# From ramped breakdown field to constant-field lifetime

A model porous low-k film separates two metal lines at 125 °C. The field between them is ramped from zero at 1 MV/cm per second, and the film breaks at an assumed field $E_b$ of 6 MV/cm. The question is whether the same film, at the same temperature, survives a constant field $E_u$ of 1 MV/cm for a target life of 10 years. A year is counted as 365.25 days of 86400 s each.

**Premises and conventions**

- $E$ is the magnitude of the field, taken as uniform, and $\ln$ is the natural logarithm.
- At constant field the film breaks after
$$t_f(E)=t_0\,e^{-\gamma E},\qquad \gamma>0 .$$
  The constants $t_0$ and $\gamma$ belong to the stated temperature, and the law is taken to hold from zero field up to breakdown. The assumed value of $\gamma$ is 4 cm/MV.
- Damage is cumulative. A time $dt$ spent at field $E$ uses up the fraction $dt/t_f(E)$ of the life, whatever came before. The film starts with damage $D=0$ and breaks when $D=1$.
- The ramp is $E=Rt$, with constant $R>0$.

Since $\gamma$ and $E_b$ are assumed, all lifetimes below are those of the model.

## Wrong attempt

**This attempt is wrong, and so is its answer.**

The ramp reaches the breakdown field after $t_b=E_b/R$, which is 6 s. The film broke at $E_b$ after that time, so its lifetime at $E_b$ is

$$t_f(E_b)=\frac{E_b}{R}.\tag{W1}$$

The exponential law carries this lifetime to any other field:

$$t_{\text{wrong}}(E)=\frac{E_b}{R}\,e^{\gamma(E_b-E)}.\tag{W2}$$

At $E_u$ this gives 92.2 years. That exceeds the target, so the film passes. **(Wrong answer.)**

## The symptom

A lifetime law deduced from a ramp must predict breakdown at the end of that same ramp. Put (W2) into the damage sum:

$$D_{\text{wrong}}(t_b)=\int_0^{t_b}\frac{dt}{t_{\text{wrong}}(Rt)}
=\frac{R}{E_b}\,e^{-\gamma E_b}\int_0^{E_b/R}e^{\gamma Rt}\,dt
=\frac{1-e^{-\gamma E_b}}{\gamma E_b}.$$

With the model's numbers the sum is 0.0417. The film has broken, yet according to (W2) it has used up only this fraction of its life.

The sum falls short of one for all positive $\gamma$, $E_b$ and $R$. With $x=\gamma E_b>0$,

$$1-e^{-x}=\int_0^x e^{-u}\,du<x,$$

so $D_{\text{wrong}}(t_b)<1$.

## The faulty line

The fault is in (W1). The ramp duration $t_b$ is the time spent passing through all fields from zero to $E_b$. The lifetime $t_f(E_b)$ is the time to failure when the field equals $E_b$ throughout.

The two can be put in order without solving for either. Before the end of the ramp the field is below $E_b$, so $t_f(Rt)>t_f(E_b)$. Hence

$$1=\int_0^{t_b}\frac{dt}{t_f(Rt)}<\frac{t_b}{t_f(E_b)},$$

and therefore $t_f(E_b)<t_b$. Step (W2) follows correctly from (W1), and it passes the error on to every other field.

## The mended derivation

Set the damage at the end of the ramp equal to one, using the lifetime law with $t_0$ still unknown:

$$1=\int_0^{E_b/R}\frac{e^{\gamma Rt}}{t_0}\,dt=\frac{e^{\gamma E_b}-1}{\gamma R\,t_0}.$$

This fixes the prefactor,

$$t_0=\frac{e^{\gamma E_b}-1}{\gamma R},$$

and with it the lifetime at constant field:

$$\boxed{\,t_f(E)=\frac{\left(e^{\gamma E_b}-1\right)e^{-\gamma E}}{\gamma R}\,}$$

At the breakdown field itself,

$$t_f(E_b)=\frac{1-e^{-\gamma E_b}}{\gamma R}.$$

For $\gamma E_b\gg1$ this tends to $1/(\gamma R)$, the time in which the ramp climbs by $1/\gamma$. In the model $t_f(E_b)$ is 0.250 s.

The damage integral shows why this short time matters. If $\gamma E_b\ge1$, the last stretch of width $1/\gamma$ below $E_b$ contributes the fraction

$$\frac{e^{\gamma E_b}-e^{\gamma E_b-1}}{e^{\gamma E_b}-1}=\frac{1-e^{-1}}{1-e^{-\gamma E_b}}$$

of the total damage, here 0.632.

## What a faster ramp does

Solved for the breakdown field, the same relation reads

$$E_b(R)=\frac1\gamma\ln(1+\gamma R\,t_0).$$

Write $a=\gamma Rt_0=e^{\gamma E_b(R)}-1$. Raising the ramp rate tenfold shifts the breakdown field by

$$E_b(10R)-E_b(R)=\frac1\gamma\ln\frac{1+10a}{1+a}
=\frac1\gamma\left[\ln10-\ln\!\left(1+\frac{9}{1+10a}\right)\right].$$

For $\gamma E_b\gg1$, $a$ is large and the second logarithm tends to zero. The breakdown field then rises by $\ln(10)/\gamma$ per decade of ramp rate. In the model the tenfold faster ramp breaks the film at 6.58 MV/cm, a rise of 0.576 MV/cm.

This gives a second check on a conversion. The boxed formula returns the same $t_f(E_u)$ from both ramps, because both have the same $t_0$. Formula (W2) returns 92.2 years from the slower ramp and 101 years from the faster one, for one and the same film.

## Size of the error

Dividing (W2) by the boxed formula gives

$$\frac{t_{\text{wrong}}(E)}{t_f(E)}=\frac{\gamma E_b}{1-e^{-\gamma E_b}}.$$

The field $E$ has cancelled, so the lifetime is overstated by the same factor at every constant field. In this setting the factor is 24.

The error can also be read as a field. The highest constant field that allows a target life $t_{\text{target}}$ follows from $t_f(E_{\max})=t_{\text{target}}$:

$$E_{\max}=\frac1\gamma\ln\frac{t_0}{t_{\text{target}}}.$$

The slip multiplies $t_0$ by the factor above, and so raises $E_{\max}$ by

$$\Delta E_{\max}=\frac1\gamma\ln\frac{\gamma E_b}{1-e^{-\gamma E_b}},$$

which is 0.795 MV/cm here.

| Quantity | With the slip (wrong) | Mended |
|---|---|---|
| Lifetime at $E_b$ | 6 s | 0.250 s |
| Lifetime at $E_u$ | 92.2 years | 3.84 years |
| Highest field for the target life | 1.56 MV/cm | 0.761 MV/cm |

The verdict is reversed: the mended lifetime at $E_u$ is below the target of 10 years, so the model film fails. If it were run at the highest field that the slip allows, it would last 0.417 years.

The two lines run parallel, the wrong one higher by the factor 24 at every field. They show the lifetime on a logarithmic scale against the constant field $E$, for $\gamma$ = 4 cm/MV and a ramp of 1 MV/cm per second that breaks the film at 6 MV/cm. At $E_u$ the target life lies between them, so the wrong line passes the film and the mended one fails it.

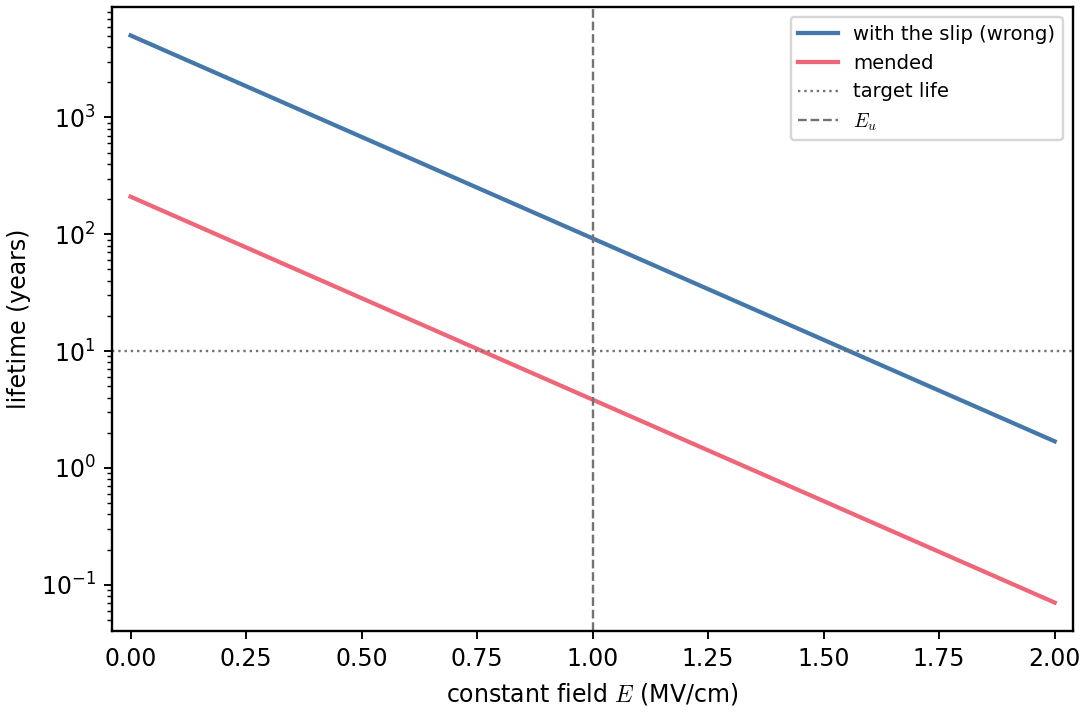

